# Appendix A. Limits and scaling of the gain attainable by lossless feedback

## A.1 Premises and notation

A linear two-port is described at one angular frequency $\omega=2\pi f$ by its admittance matrix $Y$, with time dependence $e^{j\omega t}$, currents directed into the ports, and $g_{ik}=\operatorname{Re}Y_{ik}$. Port 1 is the input. An *embedding* is a lossless reciprocal four-port that connects the two ports of the device to two new ports. The embedded two-port is also taken to have an admittance matrix. Mason's unilateral gain and Rollett's stability factor are

$$
U=\frac{|Y_{21}-Y_{12}|^2}{4(g_{11}g_{22}-g_{12}g_{21})},\qquad
K=\frac{2g_{11}g_{22}-\operatorname{Re}(Y_{12}Y_{21})}{|Y_{12}Y_{21}|}. \tag{A1}
$$

By Mason's theorem, an embedding leaves $U$ unchanged. The device is taken to have $g_{11}>0$ and a finite $U>1$. An embedding is admitted if the resulting two-port has $K\ge1$, $g_{11}\ge0$ and $g_{22}\ge0$. This stability condition is imposed at the operating frequency.

For $K>1$ both ports can be conjugately matched at once. The transducer gain, defined as load power divided by available source power, is then

$$
G=|A|\left(K-\sqrt{K^2-1}\right),\qquad A=\frac{Y_{21}}{Y_{12}}. \tag{A2}
$$

The matching source has the conductance $G_S=|Y_{12}Y_{21}|\sqrt{K^2-1}/(2g_{22})$. At the stability edge, $K=1$, Eq. (A2) is read as the limit $K\to1^+$. A unilateral two-port, with $Y_{12}=0$, has $K=\infty$ and $G=U$. A gain in decibels is $10\log_{10}G$.

## A.2 The bound

Write $A=-e^{w+j\varphi}$, so that $\varphi$ is measured from the negative real axis, and $K=\cosh\eta$ with $\eta\ge0$. Then $\ln G=w-\eta$. The identity $2g_{12}g_{21}=\operatorname{Re}(Y_{12}Y_{21})+\operatorname{Re}(Y_{21}Y_{12}^*)$ turns the denominator of $U$ into $2|Y_{12}|^2(K|A|-\operatorname{Re}A)$. Hence $U=|A-1|^2/[2(K|A|-\operatorname{Re}A)]$, which rearranges to

$$
\cosh w=UK+(U-1)\cos\varphi. \tag{A3}
$$

The positive root $w$ gives the larger gain and is taken from here on. Because $U>1$, the gain at fixed $K$ is greatest at $\varphi=0$, where it has the value $G_K$ given by

$$
\ln G_K=\operatorname{arcosh}[U(K+1)-1]-\operatorname{arcosh}K. \tag{A4}
$$

For $K>1$ its derivative is

$$
\frac{\partial\ln G_K}{\partial K}=\frac{1}{\sqrt{K^2-1}}\left[\sqrt{\frac{U(K-1)}{U(K-1)+2(U-1)}}-1\right]<0.
$$

The largest admitted gain therefore lies at $K=1$, with $A$ real and negative:

$$
\boxed{\;\hat G=\left(\sqrt U+\sqrt{U-1}\right)^2=2U-1+2\sqrt{U(U-1)}\;} \tag{A5}
$$

## A.3 An embedding that attains the bound

A network of ideal transformers with a real turns matrix $n$ maps $Y$ to $n^{T}Yn$. A network of shunt susceptances adds $j$ times a real symmetric matrix. Both are embeddings.

First choose $n_{11}=n_{22}=1$, $n_{21}=0$ and $n_{12}=-g_{12}/g_{11}$. This removes the real part of $Y_{12}$ and leaves the positive diagonal conductances $g_{11}$ and $g_{22}-g_{12}g_{21}/g_{11}$. Shunt susceptances then remove the imaginary parts of $Y_{11}$, $Y_{22}$ and $Y_{12}$, and a transformer at each port scales both diagonal entries to a reference admittance $Y_0$. Referred to $Y_0$, the scattering matrix now has a single nonzero entry, $S_{21}$, of modulus $\sqrt U$. A matched lossless line sets its phase to $\pi$, giving

$$
Y=Y_0\begin{pmatrix}1&0\\2\sqrt U&1\end{pmatrix}. \tag{A6}
$$

Next apply feedback with $n_{11}=n_{22}=1$ and $n_{12}=n_{21}=-t$:

$$
Y(t)=Y_0\begin{pmatrix}d&-2t(1-t\sqrt U)\\2(\sqrt U-t)&d\end{pmatrix},\qquad d=1-2t\sqrt U+t^2.
$$

The smaller zero of $d$ is $q=\sqrt U-\sqrt{U-1}$, which lies below $1/\sqrt U$. For $0<t\le q$ the ratio $A$ is real and negative, and $K=1+2d^2Y_0^2/|Y_{12}Y_{21}|$ runs continuously from infinity to 1. Terminating either port in $(1-t^2)Y_0$ makes the other present that same admittance, so these terminations are the conjugate match. With $r=e^{-\eta}=G/|A|$, they give

$$
\sqrt G=\frac{\sqrt U-t}{1-t\sqrt U},\qquad r=t\sqrt G. \tag{A7}
$$

This family attains $G_K$ for every $K\ge1$. At $t=q$ both diagonal entries vanish, the matching conductances remain positive, and $G=1/q^2=\hat G$.

## A.4 Dimensional analysis

The matrix $Y$ contains eight real admittances. Equal transformers at the two ports rescale all eight by a common factor, so the bound can depend on at most seven ratios. The reduction to Eq. (A6) removes six more and leaves $U$. By Eq. (A3), the embedding enters the matched gain through two further numbers, $K$ and $\varphi$.

To introduce frequency, take the following model of a high-electron-mobility transistor (HEMT) in common-source connection. A resistance $R$ in series with a capacitance $C_{gs}$ joins gate to source. The voltage across $C_{gs}$ controls a drain current through a transconductance $g_m$. A conductance $g_{ds}$ joins drain to source, and a capacitance $C_{gd}$ joins the gate and drain terminals. All elements are independent of frequency. With $\tau=\omega RC_{gs}$,

$$
Y=\begin{pmatrix}\dfrac{j\omega C_{gs}}{1+j\tau}&0\\ \dfrac{g_m}{1+j\tau}&g_{ds}\end{pmatrix}+j\omega C_{gd}\begin{pmatrix}1&-1\\-1&1\end{pmatrix}. \tag{A8}
$$

The five elements and $\omega$ involve two dimensions, admittance and time. They form four dimensionless groups: $\omega C_{gs}/g_m$, $g_mR$, $g_{ds}/g_m$ and $C_{gd}/C_{gs}$. The last drops out of $U$, because $C_{gd}$ is itself an embedding. Equation (A1) combines the other three into

$$
U=\frac1{x^2},\qquad x=\frac{f}{f_{\max}},\qquad f_{\max}=\frac{g_m}{4\pi C_{gs}\sqrt{Rg_{ds}}}. \tag{A9}
$$

The premise $U>1$ becomes $f<f_{\max}$. If $g_m$, $g_{ds}$ and the capacitances are proportional to gate width and $R$ is inversely proportional to it, $\hat G$ is independent of width.

## A.5 Regimes of $U$ and of frequency

Define $s=\sqrt{1-1/U}$ and $\epsilon=U-1$. Equation (A5) gives

$$
\frac{\hat G}{U}=(1+s)^2,\qquad \ln\hat G=2\operatorname{arsinh}\sqrt\epsilon,\qquad \frac{d\ln\hat G}{d\ln U}=\frac1s. \tag{A10}
$$

The advantage over the unilateral gain thus rises monotonically from 1 to 4 as $U$ increases.

**Large $U$, low frequency.** Expanding $s$ in powers of $1/U$ gives

$$
\hat G=4U-2-\frac1{4U}+O(U^{-2})=\frac4{x^2}-2-\frac{x^2}{4}+O(x^4). \tag{A11}
$$

The limiting advantage is 6.02 dB, and the leading relative correction to $4U$ is $-1/(2U)$.

**$U$ near 1, frequency near $f_{\max}$.** With $\xi=1-x$, the series of the inverse hyperbolic sine gives

$$
\ln\hat G=2\sqrt\epsilon\left[1-\frac\epsilon6+O(\epsilon^2)\right]=2\sqrt{2\xi}\left[1+\frac{5\xi}{12}+O(\xi^2)\right].
$$

The decibel value of $\hat G$ vanishes as the square root of the distance from $f_{\max}$, whereas that of $U$ vanishes linearly. Both gains reach unity at the same frequency. The slope $d\ln\hat G/d\ln f=-2/s$ tends to $-2$ at low frequency and diverges at $f_{\max}$.

**Crossover.** Define the crossover by $\hat G=2U$, where the advantage has half its limiting value in decibels. Then $s=\sqrt2-1$, so that $U_c=(1+\sqrt2)/2$, or 1.207. In the model this occurs at the fraction 0.910 of $f_{\max}$.

## A.6 Regimes of the stability factor

With the margin $\delta=K-1$, Eq. (A4) becomes

$$
\ln G_K=2\operatorname{arsinh}\sqrt{\epsilon+\frac{U\delta}{2}}-2\operatorname{arsinh}\sqrt{\frac\delta2}. \tag{A12}
$$

**Small margin.** For $\delta\ll s^2$ the first term is regular in $\delta$ and the second is not:

$$
\ln\frac{G_K}{\hat G}=-\sqrt{2\delta}+\frac{\delta}{2s}+O(\delta^{3/2}). \tag{A13}
$$

The leading cost of a margin is proportional to its square root and independent of $U$.

**Large margin.** For $K\gg1$, $e^w=2(UK+U-1)+O(K^{-1})$ and $r=1/(2K)+O(K^{-3})$. Their product is

$$
G_K=U+\frac{U-1}{K}+O(K^{-2}),
$$

which approaches the unilateral gain from above.

**Large $U$ at fixed margin.** Using $2rK=1+r^2$ in Eq. (A4) gives

$$
G_K=(1+r)^2U-2r+O(U^{-1}).
$$

A margin therefore replaces the factor 4 of Eq. (A11) by $(1+r)^2$.

**Crossover.** Define $K_c$ by $G_K=(U\hat G)^{1/2}$, where half the decibel advantage over $U$ has been given up. Eliminating $t$ from Eq. (A7) gives the stability factor that belongs to a chosen gain:

$$
r=\frac{G-\sqrt{UG}}{\sqrt{UG}-1},\qquad K=\frac12\left(r+\frac1r\right). \tag{A14}
$$

For $U\to\infty$ the chosen gain approaches $2U$, so $r\to\sqrt2-1$ and $K_c\to\sqrt2$. For $U\to1$, Eq. (A12) reduces to $\ln G_K\simeq\sqrt{4\epsilon+2\delta}-\sqrt{2\delta}$. Setting this equal to $\sqrt\epsilon$ gives $K_c-1\simeq9\epsilon/8$. The range of margins that keeps half the advantage thus shrinks in proportion to $U-1$.

## A.7 Regimes of the phase

On the edge $K=1$, with $|\varphi|<\pi$, Eq. (A3) becomes

$$
\sinh\left(\tfrac12\ln G\right)=\sqrt{U-1}\,\cos\frac\varphi2.
$$

For small $\varphi$, and for small $\psi=\pi-|\varphi|$, respectively,

$$
\ln\frac{G}{\hat G}=-\frac{s\varphi^2}{4}+O(\varphi^4),\qquad
\ln G=\sqrt{U-1}\,\psi\left[1-\frac{U\psi^2}{24}+O(\psi^4)\right].
$$

A small phase error costs gain at second order, whereas the gain falls to unity as $A$ approaches the positive real axis. Setting $G=U$ in Eq. (A3) locates the crossover:

$$
\cos\varphi_c=-\frac{U+1}{2U}.
$$

An amplifier on the edge exceeds the unilateral gain for $|\varphi|<\varphi_c$. This angle decreases from $\pi$ at $U\to1$ to $2\pi/3$ at large $U$.

## A.8 A model InP HEMT at 700 GHz

Represent an InP HEMT by Eq. (A8) with the assumed values $g_m$ = 20 mS, $g_{ds}$ = 3 mS, $R$ = 20 Ω, $C_{gs}$ = 5 fF and $C_{gd}$ = 1 fF. All numbers below belong to this model. Equation (A9) gives $f_{\max}$ = 1.30 THz, and Eq. (A10) gives the following values.

| $f$ (GHz) | $U$ (dB) | $\hat G$ (dB) | $\hat G/U$ | $d\ln\hat G/d\ln f$ |
|---|---|---|---|---|
| 200 | 16.3 | 22.2 | 3.95 | −2.02 |
| 700 | 5.37 | 10.7 | 3.39 | −2.37 |
| 1000 | 2.28 | 6.57 | 2.69 | −3.13 |
| 1250 | 0.337 | 2.44 | 1.62 | −7.32 |

At 700 GHz, $U$ = 3.45 lies above $U_c$, and $\hat G$ = 11.7. The asymptote $4U$ exceeds $\hat G$ by 18%, and $4U-2$ exceeds it by 0.73%. The other crossovers lie at $K_c$ = 1.33 and $\varphi_c$ = 130°.

How close to $f_{\max}$ does the bound keep its advantage over the unilateral gain? The plot shows $\hat G$, $U$ and the approximations $4U$ and $4U-2$ against frequency, with the model's elements held fixed. The bound runs nearly 6 dB above $U$ at low frequency and still keeps half of this decibel advantage at 1.18 THz, then falls steeply to meet $U$ at unity gain at $f_{\max}$ = 1.30 THz, a drop that both approximations miss.

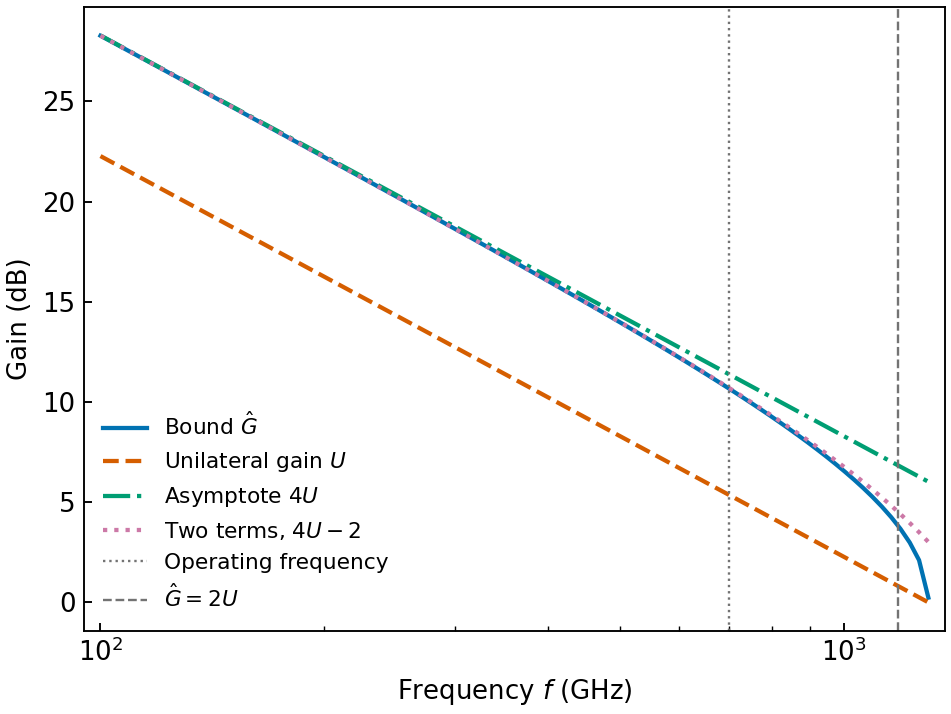

Without added feedback the model has $K$ = 1.11, $|\varphi|$ = 125° and a matched gain of 4.62 dB. Bringing the phase to zero at the same $K$ raises the gain to 8.91 dB. Moving to the edge adds a further 1.77 dB.

Two lossless inductors suffice for both steps. An inductor $L_s$ in the source lead adds $jX=j\omega L_s$ to every entry of the impedance matrix of the first term of Eq. (A8). Choose $X=1/[\omega C_{gs}(1+Rg_{ds})]$, which gives $L_s$ = 9.75 pH. A gate–drain inductor $L_f$ makes the total feedback susceptance $B=\omega C_{gd}-1/(\omega L_f)$. Inverting the impedance matrix and adding this branch gives

$$
g_{11}=\frac{\omega C_{gs}}{M},\quad g_{22}=\frac{\tau g_{ds}}{M},\quad
Y_{12}=-j\left(\frac{g'}{M}+B\right),\quad Y_{21}=Y_{12}-j\frac{g_m}{M},
$$

where $g'=g_{ds}/(1+Rg_{ds})$ and $M=\tau+X(g_m+g_{ds})$. Both diagonal conductances are positive, and $A$ is real. It takes the value $-e^w$ required by Eq. (A3) at $\varphi=0$ when

$$
B=-\frac1M\left(g'+\frac{g_m}{1+e^w}\right).
$$

The product $Y_{12}Y_{21}$ is then real and positive, so Eq. (A1) gives $2g_{11}g_{22}=(K+1)Y_{12}Y_{21}$ and the matching source has $G_S=g_{11}\sqrt{(K-1)/(K+1)}$.

| $K$ | $G_K$ (dB) | $L_f$ (pH) | $G_S$ (mS) |
|---|---|---|---|
| 1 | 10.68 | 30.37 | 0 |
| 1.01 | 10.09 | 30.40 | 1.09 |
| 1.1 | 9.01 | 30.60 | 3.36 |
| 2 | 6.98 | 32.04 | 8.90 |
| $\infty$ | 5.37 | 35.62 | 15.4 |

At $K$ = 1.01 the gain lies 0.588 dB below the bound, and the two terms of Eq. (A13) give 0.588 dB. Starting from $K$ = 1.1, a reduction of $L_f$ by 0.76% takes the amplifier to the edge. In this two-inductor circuit $G_S$ vanishes there as $\sqrt{K-1}$, so the bound of 10.7 dB is approached as a limit. The transformer embedding of Section A.3 reaches the same gain with positive source and load conductances.